# Kramers–Wannier self-duality of the quantum Ising chain

## The statement

**Which Hamiltonian.** Take a ring of $N\ge 3$ spins with Pauli operators $X_j=\sigma^x_j$ and $Z_j=\sigma^z_j$, site labels modulo $N$, an energy $J>0$ and a dimensionless field $g>0$. The bond operators are $B_j=Z_jZ_{j+1}$ for $j<N$ and $B_N=b\,Z_NZ_1$, where $b=+1$ gives the periodic ring and $b=-1$ the twisted ring. The Hamiltonian is

$$H_b(g)=-J\sum_{j=1}^N B_j-Jg\sum_{j=1}^N X_j. \tag{1}$$

The parity $P=\prod_jX_j$ commutes with every $B_j$ and $X_j$. Write $H_{p,b}$ for the restriction of $H_b$ to the sector $P=p=\pm1$, which has dimension $2^{N-1}$. In that sector

$$\prod_j X_j=p,\qquad \prod_j B_j=b. \tag{2}$$

**Where the ground state lies.** In the basis of $Z$ eigenstates each off-diagonal element of (1) is $-Jg$ or zero, and single spin flips connect all basis states. By the Perron–Frobenius theorem the ground state is nondegenerate and has positive amplitudes. Since $P$ permutes the basis states, it cannot reverse the sign of such a vector. The ground state of the periodic ring therefore lies in the sector $(p,b)=(+,+)$, and it is translation invariant.

**What "dual" means.** With $\cong$ denoting unitary equivalence, the claim is

$$H_{p,b}(g)\cong g\,H_{b,p}(1/g). \tag{3}$$

Parity and twist change places. For the periodic ring, let $e_0$ be the ground-state energy per site, $\langle\cdot\rangle_g$ the ground-state average, and $\Delta$ half the distance between the two lowest levels of $H_{+,+}$. The consequences to be derived, for each $N$, are

$$e_0(g)=g\,e_0(1/g),\qquad \Delta(g)=g\,\Delta(1/g),\qquad \langle Z_jZ_{j+1}\rangle_g=\langle X_j\rangle_{1/g}. \tag{4}$$

## Route 1: the algebra of bonds

**The relations that are used.** The operators $X_j$ and $B_j$ are Hermitian and square to one. The bond $B_j$ anticommutes with $X_j$ and $X_{j+1}$, and all other pairs commute. Thus in the cyclic sequence

$$X_1,\;B_1,\;X_2,\;B_2,\;\dots,\;X_N,\;B_N$$

each member anticommutes with its two neighbours and commutes with the rest. Call these rules, together with (2), the bond algebra of type $(p,b)$.

**Why the dual spins are spins.** For $j=1,\dots,N-1$ define

$$\mu^x_j=B_j,\qquad \mu^z_j=X_1X_2\cdots X_j. \tag{5}$$

All are Hermitian and square to one. The $\mu^x$ commute among themselves, as do the $\mu^z$. Moving $B_i$ through the string $\mu^z_j$ produces a minus sign for each of $X_i$ and $X_{i+1}$ that the string contains. It contains both for $i<j$, one for $i=j$ and neither for $i>j$. Hence $\mu^x_i$ anticommutes with $\mu^z_j$ for $i=j$ and commutes with it otherwise. The value $\mu^x_j=-1$ marks a domain wall on bond $j$, and $\mu^z_j$ creates or removes that wall.

**Why there are $N-1$ of them.** Extending (5) to $j=N$ would give $\mu^z_N=P$, a number within a sector, which cannot anticommute with $B_N$. The closing bond and the last field are instead fixed by (2). The full inversion of (5) is

$$\begin{aligned}&X_1=\mu^z_1,\qquad X_j=\mu^z_{j-1}\mu^z_j\quad(1<j<N),\qquad X_N=p\,\mu^z_{N-1},\\ &B_j=\mu^x_j\quad(j<N),\qquad B_N=b\prod_{j<N}\mu^x_j.\end{aligned} \tag{6}$$

Substitution into (1) gives

$$H_{p,b}=-J\Big[\sum_{j<N}\mu^x_j+b\prod_{j<N}\mu^x_j\Big]-Jg\Big[\mu^z_1+\sum_{j=2}^{N-1}\mu^z_{j-1}\mu^z_j+p\,\mu^z_{N-1}\Big].$$

In the two sums, fields have become bonds and bonds have become fields. The remaining terms carry $p$ and $b$.

**Why equal algebras give equal spectra.** Take any operators that obey the bond algebra of type $(p,b)$ on a space of dimension $2^{N-1}$, and form (5) from them. The commuting $\mu^z_j$ have a joint eigenvector. Applying $\mu^x_j$ reverses the $j$th eigenvalue and keeps the others, so there is a normalised joint eigenvector with all eigenvalues $+1$. The $2^{N-1}$ products of the $\mu^x_j$ turn it into mutually orthogonal vectors, which fill the space. In this basis the $\mu$ are standard Pauli matrices, and (6) determines every $X_j$ and $B_j$ from $p$ and $b$. Any two such sets of operators are therefore related by a unitary map.

**The duality is a shift by half a site.** In the sector $(p,b)$ put $X'_j=B_j$ and $B'_j=X_{j+1}$. This moves the cyclic sequence by one place and preserves its commutation rules, while $\prod X'_j=b$ and $\prod B'_j=p$. The primed operators obey the bond algebra of type $(b,p)$. Consequently there is a unitary $U$ from sector $(p,b)$ to sector $(b,p)$ with

$$UB_jU^\dagger=X_j,\qquad UX_{j+1}U^\dagger=B_j. \tag{7}$$

Applied to (1), it gives

$$UH_{p,b}(g)U^\dagger=-J\sum_jX_j-Jg\sum_jB_j=g\,H_{b,p}(1/g),$$

which is (3).

**From operators to numbers.** The sector $(+,+)$ is mapped onto itself, and multiplication by $g>0$ preserves the order of levels. The lowest two levels give the first two relations of (4). Because the ground state is nondegenerate, $U$ carries the ground state at $g$ into that at $1/g$, up to a phase. For $1\le i<j\le N$ one has $Z_iZ_j=B_i\cdots B_{j-1}$, so (7) yields

$$\langle Z_iZ_j\rangle_g=\langle X_iX_{i+1}\cdots X_{j-1}\rangle_{1/g}.$$

Neighbouring sites give the third relation of (4). For distant sites, the spin correlation on one side of $g=1$ equals the average of a string of flips on the other side.

**What follows about a transition.** Suppose that $e_0$ has a limit as $N\to\infty$, and call $g_c>0$ a transition if this limit is not analytic there. By (4), a transition at $g_c$ implies one at $1/g_c$. If there is one transition and no second, then $g_c=1/g_c$, so $g_c=1$.

The count is a separate premise. The function $f(g)=-J(|g-2|+|2g-1|)$ satisfies $f(g)=g\,f(1/g)$, yet it has kinks at $1/2$ and $2$ and is analytic at $1$.

## Route 2: free fermions

**The change of variables.** This route diagonalises (1) directly. With the string $K_j=\prod_{i<j}X_i$, define the Jordan–Wigner operators

$$c_j=\tfrac12K_jZ_j(1-X_j).$$

On one site $c_j^2=0$ and $c_jc_j^\dagger+c_j^\dagger c_j=1$. Operators on different sites anticommute, because the string of the later site contains the $X$ of the earlier one. The inverse relations are $X_j=1-2c_j^\dagger c_j$ and $Z_j=K_j(c_j+c_j^\dagger)$, so $P$ is the parity of the fermion number. Using $(c_j+c_j^\dagger)X_j=c_j^\dagger-c_j$ gives

$$B_j=(c_j^\dagger-c_j)(c_{j+1}+c_{j+1}^\dagger),\qquad j<N.$$

**The sign on the closing bond.** Here $K_N=PX_N$ and $X_N(c_N+c_N^\dagger)=c_N-c_N^\dagger$, whence

$$B_N=-bP\,(c_N^\dagger-c_N)(c_1+c_1^\dagger).$$

In the sector $(p,b)$ this has the form of the other bonds if $c_{N+1}=-pb\,c_1$. The expansion $c_j=N^{-1/2}\sum_ke^{ikj}c_k$ therefore runs over the $N$ wave numbers in $(-\pi,\pi]$ with $e^{ikN}=-pb$. Since $\sum_k\cos k=0$, the Hamiltonian becomes

$$H=J\sum_k(g-\cos k)(2c_k^\dagger c_k-1)-2J\sum_{0<k<\pi}\sin k\,\big(i\,c_k^\dagger c_{-k}^\dagger+\text{h.c.}\big).$$

**One pair at a time.** For $0<k<\pi$, the two states with one fermion in the pair $(k,-k)$ have zero energy. The empty state $|0\rangle$ and the state $c_k^\dagger c_{-k}^\dagger|0\rangle$ are coupled by

$$2J\begin{pmatrix}-(g-\cos k)&i\sin k\\-i\sin k&g-\cos k\end{pmatrix},$$

whose eigenvalues are $\pm\varepsilon_k$, with

$$\varepsilon_k(g)=2J\sqrt{1+g^2-2g\cos k}. \tag{8}$$

The four levels $-\varepsilon_k,0,0,\varepsilon_k$ have even, odd, odd and even fermion number. They can be written $\varepsilon_k(\nu_k+\nu_{-k}-1)$ with quasiparticle occupations $\nu=0,1$, and their parity is then $(-1)^{\nu_k+\nu_{-k}}$.

**The modes without a partner.** When $k=\pi$ or $k=0$ is allowed, it has no pairing term, and $\nu_k=c_k^\dagger c_k$. Occupying $k=\pi$ costs $2J(g+1)=\varepsilon_\pi$. Occupying $k=0$ costs $2J(g-1)$, which changes sign at $g=1$. The complete spectrum of $H_{p,b}$ is

$$E=\sum_k\omega_k\big(\nu_k-\tfrac12\big),\qquad(-1)^{\sum_k\nu_k}=p, \tag{9}$$

with $\omega_k=\varepsilon_k$ for $k\ne0$ and $\omega_0=2J(g-1)$.

**How parity and twist change places.** Taking $g^2$ out of the root in (8), and treating $k=0$ separately, gives

$$\varepsilon_k(g)=g\,\varepsilon_k(1/g),\qquad\omega_0(g)=-g\,\omega_0(1/g).$$

If $pb=+1$, the mode $k=0$ is absent. Each level at $g$ is then $g$ times the level with the same occupations at $1/g$, and $(p,b)=(b,p)$.

If $pb=-1$, the mode $k=0$ is present, and its minus sign is compensated by $\nu_0\to1-\nu_0$. This reverses $p$. The wave numbers, and with them $pb$, stay the same, so $b$ is reversed too. The partner sector is again $(b,p)$.

The levels match with their multiplicities. Hermitian matrices with the same spectrum are unitarily equivalent, which proves (3) a second time.

**Energy and gap.** In the sector $(+,+)$ the wave numbers are odd multiples of $\pi/N$, and all $\omega_k$ are positive. The ground state has no quasiparticles. Parity requires excitations to come in even numbers, and the cheapest pair has $k=\pm\pi/N$. Thus

$$e_0=-\frac1{2N}\sum_k\varepsilon_k,\qquad\Delta=\varepsilon_{\pi/N}\;\xrightarrow{N\to\infty}\;2J|1-g|. \tag{10}$$

Both inherit the scaling of $\varepsilon_k$. The factor one half in the definition of $\Delta$ makes it the energy of one quasiparticle.

**The two averages.** The Hellmann–Feynman theorem for the nondegenerate ground state gives $\langle X_j\rangle=-J^{-1}\,de_0/dg$. Averaging (1) gives $\langle Z_jZ_{j+1}\rangle=-e_0/J-g\langle X_j\rangle$. With (10),

$$\langle X_j\rangle_g=\frac1N\sum_k\frac{g-\cos k}{\sqrt{1+g^2-2g\cos k}},\qquad\langle Z_jZ_{j+1}\rangle_g=\frac1N\sum_k\frac{1-g\cos k}{\sqrt{1+g^2-2g\cos k}}.$$

Replace $g$ by $1/g$ in the first sum and multiply numerator and denominator by $g$. The result is the second sum, which completes (4). At $g=1$ both tend to $2/\pi$ as $N\to\infty$.

The falling curve of $\langle Z_jZ_{j+1}\rangle_g$ and the rising curve of $\langle X_j\rangle_g$ are mirror images about $g=1$, because on the logarithmic axis of the plot $g\to1/g$ is a reflection. The symmetry is exact both for $N=4$ and for $N\to\infty$. Each pair therefore crosses at $g=1$, more steeply for the infinite chain.

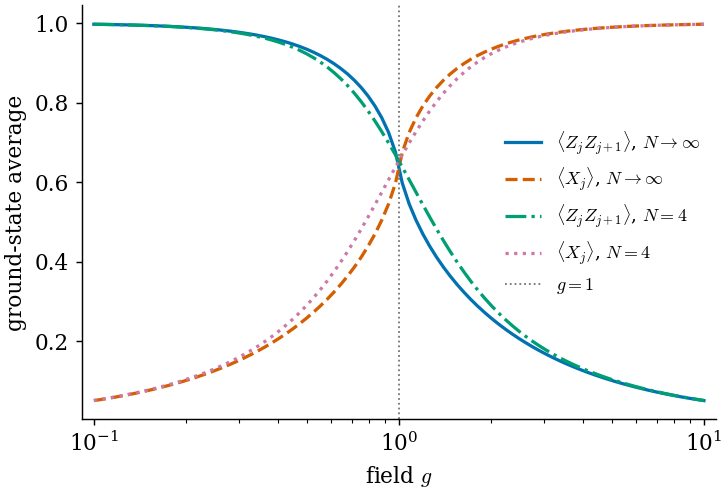

**Counting the transitions.** For $N\to\infty$ the Riemann sum in (10) becomes

$$e_0(g)=-\frac J\pi\int_0^\pi\sqrt{1+g^2-2g\cos k}\;dk.$$

The radicand is at least $(1-g)^2$, so $e_0$ is analytic at every positive $g\ne1$. There

$$e_0''(g)=-\frac J\pi\int_0^\pi\frac{\sin^2k\;dk}{(1+g^2-2g\cos k)^{3/2}}.$$

As $g\to1$ the nonnegative integrand tends to $\cos^2(k/2)/[2\sin(k/2)]$, which behaves as $1/k$ at small $k$. By Fatou's lemma $e_0''\to-\infty$. The chain has a single transition, at $g=1$.

**The gap of the whole ring is a different quantity.** In the sector $(-,+)$ the lowest state has $\nu_0=1$. Its energy is $-\frac12\sum_k\varepsilon_k$ for $g<1$, and that amount plus $2J(g-1)$ for $g>1$, with $k$ now running over even multiples of $\pi/N$. For $g\ne1$ the function $\varepsilon_k$ is smooth and periodic. Its sums over the two grids differ by $N$ times a sum of Fourier coefficients of order $N$ and higher, which tends to zero. The gap of the periodic ring, with both parities included, therefore tends to zero for $g<1$ and to $2J(g-1)$ for $g>1$. The gap relation in (4) needs the restriction to one sector.

**Four spins as a check.** Take $N=4$ and $g=$ 2. The table lists lowest levels in units of $J$. The second and third columns come from diagonalising the spin Hamiltonian (1), and the last from (9).

| $(p,b)$ | $H_{p,b}(g)$ | $g\,H_{b,p}(1/g)$ | Fermion result |
|---|---|---|---|
| $(+,+)$ | -8.5431 | -8.5431 | $-\varepsilon_{\pi/4}-\varepsilon_{3\pi/4}$: -8.5431 |
| $(+,-)$ | -8.4721 | -8.4721 | $-2Jg-\varepsilon_{\pi/2}$: -8.4721 |
| $(-,+)$ | -6.4721 | -6.4721 | $-2J-\varepsilon_{\pi/2}$: -6.4721 |
| $(-,-)$ | -5.5959 | -5.5959 | $-\varepsilon_{3\pi/4}$: -5.5959 |

Both $\langle Z_jZ_{j+1}\rangle_g$ and $\langle X_j\rangle_{1/g}$ equal 0.2909. The gap of the whole periodic ring is 2.07 $J$, whereas $g$ times that gap at $1/g$ is 0.0710 $J$.

## Bond variables on the square lattice

**The two models.** On a periodic $L\times L$ lattice with $L\ge3$, take

$$H_2(g)=-J\sum_{\langle ij\rangle}Z_iZ_j-Jg\sum_iX_i.$$

Each bond is crossed by a link $\ell$ of the dual lattice, and each site $i$ lies inside a dual plaquette. Put Pauli operators $\tau^x_\ell,\tau^z_\ell$ on the links, and let $W_i$ be the product of $\tau^z_\ell$ around plaquette $i$. The $\mathbb Z_2$ gauge Hamiltonian with coupling $\lambda>0$ is

$$H_G(\lambda)=-J\sum_iW_i-J\lambda\sum_\ell\tau^x_\ell.$$

**Where Gauss's law comes from.** Let $s_i=\pm1$ be the eigenvalues of $Z_i$. Map the even state $(|s\rangle+|{-s}\rangle)/\sqrt2$ to the link state with $\tau^x_\ell=s_is_j$, where $\ell$ crosses the bond $ij$. The product of $s_is_j$ around any closed loop of bonds is one. For an elementary square this says that the product $G_v$ of $\tau^x$ over the four links meeting at the dual vertex $v$ is one, which is Gauss's law. For one closed row and one closed column it gives two further conditions, $V_1=V_2=1$, on the corresponding products of $\tau^x$.

Every closed loop is a sum, modulo two, of elementary squares and these two winding loops. The conditions thus allow $s$ to be reconstructed, up to its overall sign, by walking outward from one site. The map is a bijection between orthonormal bases.

**What the map gives.** The bond $Z_iZ_j$ becomes $\tau^x_\ell$. The flip $X_i$ reverses the four bond variables around $i$ and becomes $W_i$. Hence

$$H_2(g)\big|_{P=1}\cong g\,H_G(1/g)\big|_{G_v=V_1=V_2=1}. \tag{11}$$

The Perron–Frobenius argument, in the $Z$ basis for $H_2$ and the $\tau^z$ basis for $H_G$, places both ground states in these subspaces. Their energies obey $E_2(g)=g\,E_G(1/g)$, so a transition of the Ising model at $g_c$ corresponds to one of the gauge theory at $\lambda_c=1/g_c$.

**Why this does not fix $g_c$.** Equation (11) relates two different models. Each $X_i$ anticommutes with four bonds and each bond with two fields, so exchanging bonds and fields does not preserve the algebra. The energy relation of the chain fails as well: as $g\to0$, $E_2(g)/L^2$ tends to $-2J$, while $g\,E_2(1/g)/L^2$ tends to $-J$.

## What each route assumes

**Both routes.** The derivations use spins one half on a ring with $N\ge3$, positive $J$ and $g$, and sectors labelled by parity and twist. Positivity places the periodic ground state in the self-dual sector. The relations (4) are statements at zero temperature.

**Route 1.** The construction of $U$ uses the bond algebra and the dimension of the sector, and (7) contains no coupling constant. It therefore extends to nonuniform couplings, where the strength of bond $j$ becomes the field on site $j$, and the field on site $j+1$ becomes the strength of bond $j$. It also proves (3) after adding

$$-\kappa J\sum_j\big(B_jB_{j+1}+g\,X_jX_{j+1}\big)$$

with any real $\kappa$, because (7) exchanges the two kinds of product. To locate a transition, this route takes as premises that the limit $N\to\infty$ exists and has a single nonanalytic point.

**Route 2.** The diagonalisation needs a Hamiltonian quadratic in the fermions, and uniform couplings to separate it into pairs $(k,-k)$. The added term $X_jX_{j+1}$ is quartic and violates the first premise. So does a vertical bond of the square lattice: with sites numbered row by row,

$$Z_iZ_{i+L}=(c_i^\dagger-c_i)\,X_{i+1}\cdots X_{i+L-1}\,(c_{i+L}+c_{i+L}^\dagger).$$

For the uniform nearest-neighbour chain, this route gives every level and proves the two premises that Route 1 leaves open: the limit of $e_0$ exists, and it has a single nonanalytic point, $g=1$.